Minimum noise factor of a 0.25 µm HEMT at 12 GHz

The problem

Lecturer: A model AlGaAs/GaAs high-electron-mobility transistor (HEMT) with gate length L = 0.25 µm works in common-source connection at f = 12 GHz. The following parameters are assumed, so the numbers we obtain belong to the model:

electron velocity under the gate: v = 1.0 × 10⁷ cm/s
gate–source capacitance: C = 0.2 pF
gate resistance: Rg = 2 Ω
source resistance: Rs = 3 Ω
channel noise coefficient: P = 1.2

The gate terminal leads through Rg to the inner gate. The capacitance C joins the inner gate to the inner source, and Rs joins the inner source to ground. With V the small-signal voltage across C, a current gm V + iₙ flows from the drain to the inner source, where gm is the intrinsic transconductance and iₙ is the channel noise. The channel charge follows V without delay and crosses the length L at the fixed velocity v. The model has no gate–drain capacitance, no output conductance, no gate leakage and no noise current induced in the gate by the channel. A generator of impedance Z = r + jx, with r > 0, drives the gate terminal against ground.

Student: And what do I take for the noise sources?

Lecturer: Phasors vary as exp(jωt) with ω = 2πf, and spectral densities are one-sided. The resistances r, Rg and Rs are at T₀ = 290 K. By Nyquist's theorem each carries a series noise voltage of density 4kT₀ times its resistance, k being Boltzmann's constant. The theorem in this form requires hf ≪ kT₀, with h Planck's constant, and here hf/(kT₀) = 0.0020. The channel noise has density 4kT₀P gm. The four sources are mutually uncorrelated. The noise factor F is the total noise density of the drain current divided by the part that comes from r, and the noise figure is 10 log₁₀ F in decibels.

There are five tasks.

(a) Find gm and the frequency fT at which the current gain has magnitude one.
(b) Derive F for an arbitrary generator impedance.
(c) Minimise F, reduce the result to Fukui's form Fmin = 1 + K (f/fT) √(gm(Rg + Rs)), and identify K.
(d) Evaluate the minimum noise figure and the optimum generator. Compare with a resistive generator of 50 Ω and with a conjugate match at the input.
(e) Find the largest Rg that allows a noise figure of 1.0 dB, with the other parameters unchanged.

Student: I object to one premise already. Why should the electrons in the channel be at T₀?

Lecturer: They need not be. P is defined as the channel noise density divided by 4kT₀gm, so T₀ serves as a reference there. If you prefer to write the density as 4kTP′gm with some other temperature T, then P = P′T/T₀.

(a) Transconductance and cut-off frequency

Lecturer: A voltage V changes the magnitude of the channel charge by CV. That charge crosses the gate in the time L/v, so the current changes by CVv/L. Therefore

gm = Cv/L = (0.2 pF)(1.0 × 10⁷ cm/s)/(0.25 µm) = 80 mS.

The gate current and the drain current, both counted into the transistor, are

Ig = jωCV,   Id = gm V + iₙ.   (1)

Without noise, |Id/Ig| = gm/(ωC), which equals one at

fT = gm/(2πC) = v/(2πL) = 63.7 GHz.

Thus f/fT = ωC/gm = 0.188. Neither resistance appears in (1), so neither changes fT.

(b) The noise factor

Student: Fukui's form has the plain sum Rg + Rs, and I don't believe it. Rg carries the gate current, while Rs carries the drain current too and feeds it back to the input. How can the two count equally?

Lecturer: Keep the feedback and follow it through. Call the noise voltages of the generator, the gate resistance and the source resistance e₁, e₂ and e₃, and put R = Rg + Rs. The inner source lies at the potential Rs(Ig + Id) + e₃. Kirchhoff's voltage law around the input loop gives

e₁ + e₂ = (Z + Rg)Ig + V + Rs(Ig + Id) + e₃.

With e = e₁ + e₂ − e₃ and the first of equations (1), this is

e = DV + Rs Id,   where D = 1 + jωC(Z + R).   (2)

The second of equations (1) gives V = (Id − iₙ)/gm. Insert it in (2) and solve for the drain current:

Id = (gm e + D iₙ)/(D + gm Rs).   (3)

The drain voltage has not entered, so this holds for any load.

Student: There is my feedback, the gm Rs in the denominator.

Lecturer: And that denominator divides all four noise sources alike, so it cancels in the ratio that defines F. Divide the numerator by gm: the transistor responds as if a single voltage e + D iₙ/gm acted in series with the generator. Densities of uncorrelated sources add, so this voltage has the density

4kT₀(r + R + P|D|²/gm).

The generator's share is 4kT₀r, and hence

F = 1 + R/r + P|D|²/(gm r).   (4)

Both resistances enter through their sum R. The gm in (4) is the intrinsic one; replacing it by gm/(1 + gm Rs) would put back a feedback that has cancelled.

Now separate the real and imaginary parts, D = (1 − ωCx) + jωC(r + R), and define the conductance

a = Pω²C²/gm = P gm (f/fT)².

Equation (4) becomes

F = 1 + R/r + (a/r)[(r + R)² + (x − 1/(ωC))²].   (5)

Since a is in siemens and the bracket divided by r is in ohms, each term is a pure number.

(c) The minimum

Student: The reactance is easy. It stands in a single square, which vanishes at x = 1/(ωC). After that I would make r large, to suppress R/r.

Lecturer: Then the channel term grows in proportion to r. With the square removed, multiply out what remains:

F = 1 + 2aR + ar + R(1 + aR)/r.

The derivative with respect to r is a − R(1 + aR)/r². It changes sign once, from negative to positive, so its zero is the minimum:

r_opt = √(R² + R/a),   x_opt = 1/(ωC).   (6)

At r_opt the last two terms of F are equal, each being √(aR(1 + aR)). Introduce the pure number

u = √(aR) = (f/fT) √(P gm R).

Then r_opt = R√(1 + u²)/u, and

Fmin = 1 + 2u² + 2u√(1 + u²) = (u + √(1 + u²))².   (7)

Student: That isn't Fukui's form. His is linear in frequency.

Lecturer: Expand (7) for small u: Fmin = 1 + 2u + 2u² + u³ + …. To first order,

Fmin ≈ 1 + 2 (f/fT) √(P gm (Rg + Rs)).   (8)

This is Fukui's form, with

K = 2√P.

The identification rests on our premises, among them that the gate circuit has no noise beyond the thermal noise of its resistances. The expansion requires u ≪ 1, which follows from f ≪ fT when P gm R is of order one or smaller. Here P gm R = 0.480.

Student: I still distrust (8). It has gm under the root in the numerator, so a transistor with more transconductance would be noisier.

Lecturer: Your fT contains gm as well. Substitute it, and u = ωC√(PR/gm). At fixed f, C, P and R, doubling gm divides u by √2, and Fmin falls.

Student: Then set R = 0. Equation (7) gives Fmin = 1, although the channel is as noisy as before. Where has its noise gone?

Lecturer: It is still there, but the generator's contribution outgrows it. With R = 0 and x = x_opt the input loop is a series resonant circuit with D = jωCr. The generator's noise produces across C a voltage of density 4kT₀r/(ωCr)², which grows without bound as r tends to zero, while the density of iₙ stays fixed. Accordingly F = 1 + ar tends to 1. A nonzero R limits the resonant rise of the voltage and adds the term R/r, which penalises a small r. The minimum is a compromise between that term and the channel term, which is why it depends on the product aR.

(d) Numbers

Student: Then I substitute. The total resistance is R = 5.0 Ω, and

a = 1.2 × 80 mS × (0.188)² = 3.41 mS,

u = √(3.41 mS × 5.0 Ω) = 0.131.

With K = 2√P = 2.19, the linear formula (8) gives Fmin ≈ 1.261, or 1.01 dB. The full formula (7) gives Fmin = 1.298, or 1.13 dB. They disagree in the first decimal of the noise figure. How do I know beforehand what (8) will miss?

Lecturer: Take a factor 2u out of Fmin − 1 in (7). What is left is u + √(1 + u²), which is √Fmin, so

Fmin − 1 = 2u√Fmin.   (9)

The linear formula puts 2u for the excess Fmin − 1. It is therefore too low by the fraction

1 − 1/√Fmin = 1 + u − √(1 + u²).

Because the root exceeds one, this fraction is less than u. In our case it is 12.2 %, against the bound u = 13.1 %. In terms of the noise temperature T₀(Fmin − 1), the full formula gives 86.3 K and the linear one 75.7 K.

The optimum generator follows from (6):

r_opt = √((5.0 Ω)² + 5.0 Ω/3.41 mS) = 38.6 Ω,

x_opt = 1/(2π × 12 GHz × 0.2 pF) = 66.3 Ω.

The reactance is positive and corresponds to a series inductance x_opt/ω = 0.880 nH. With this generator the excess Fmin − 1 = 0.298 consists of Rg/r_opt = 0.052 from the gate resistance, Rs/r_opt = 0.078 from the source resistance and a(r_opt + R)²/r_opt = 0.168 from the channel.

Student: Suppose I omit the inductance and connect 50 Ω directly.

Lecturer: Put r = 50 Ω and x = 0 in (5):

F = 1 + 0.100 + (3.41 mS/50 Ω)[(55 Ω)² + (66.3 Ω)²] = 1.61.

The noise figure is 2.06 dB. The uncancelled reactance of C accounts for 0.300 of this F.

Student: Surely a conjugate match does better than either. It delivers the most signal power to the input.

Lecturer: Find the input impedance and try it. With the noise sources off, the voltage at the gate terminal is R Ig + V + Rs gm V, and V = Ig/(jωC), so

Zin = R + (1 + gm Rs)/(jωC).

The conjugate match has r = R = 5.0 Ω and x = (1 + gm Rs)/(ωC) = 82.2 Ω. Now R/r = 1: the two resistances make as much noise as the generator, and F exceeds 2 once the channel is counted. Equation (5) gives

F = 2 + (a/R)[4R² + (gm Rs/(ωC))²] = 2.24,

or 3.50 dB, the highest of the three noise figures. The power match requires r = R, whereas (6) puts the noise optimum at r_opt/R = √(1 + u²)/u = 7.72.

(e) The largest gate resistance

Student: For 1.0 dB I need F = 1.259. Fmin rises with u, and u rises with R, so I can solve the linear formula for the limit. It gives u = (F − 1)/2 and R = u²/a = 4.91 Ω. That leaves 1.91 Ω for the gate.

Lecturer: That resistance would miss the target, because (8) underestimates Fmin. Equation (9) can be solved for u without any expansion:

u = (F − 1)/(2√F) = 0.115.

The largest total resistance is then

R = (F − 1)²/(4aF) = 3.90 Ω.

Your value is too large by the factor F. Subtracting Rs = 3 Ω leaves Rg ≤ 0.90 Ω. To reach 1.0 dB at 12 GHz, the gate resistance of the model transistor must fall from 2 Ω to at most 0.90 Ω, and at that limit (6) calls for a generator with r = 34.1 Ω and x = 66.3 Ω.

The curve of the full formula (7) crosses the 1.0 dB target already at Rg = 0.90 Ω, while that of the linear formula (8) runs below it and crosses only at 1.91 Ω. Both show the minimum noise figure against Rg at f = 12 GHz, with Rs = 3 Ω and with gm, C and P held fixed. Because they rise slowly, a small error in the noise figure becomes a large error in the permitted gate resistance.

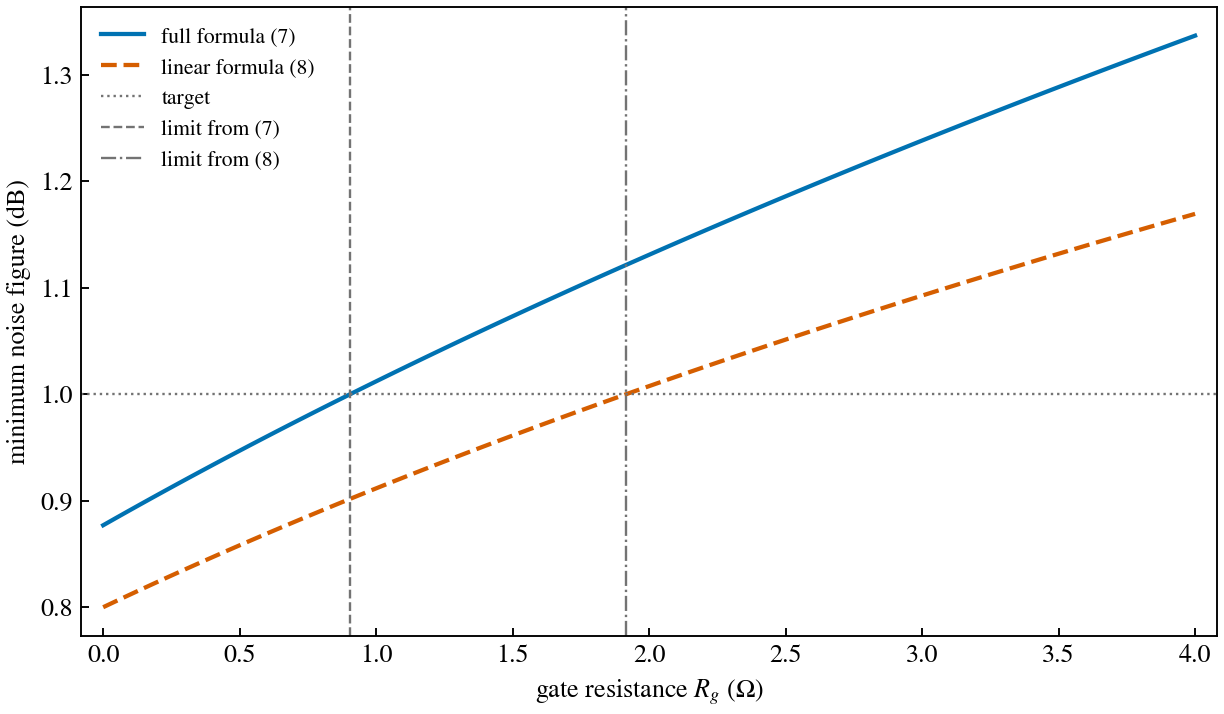

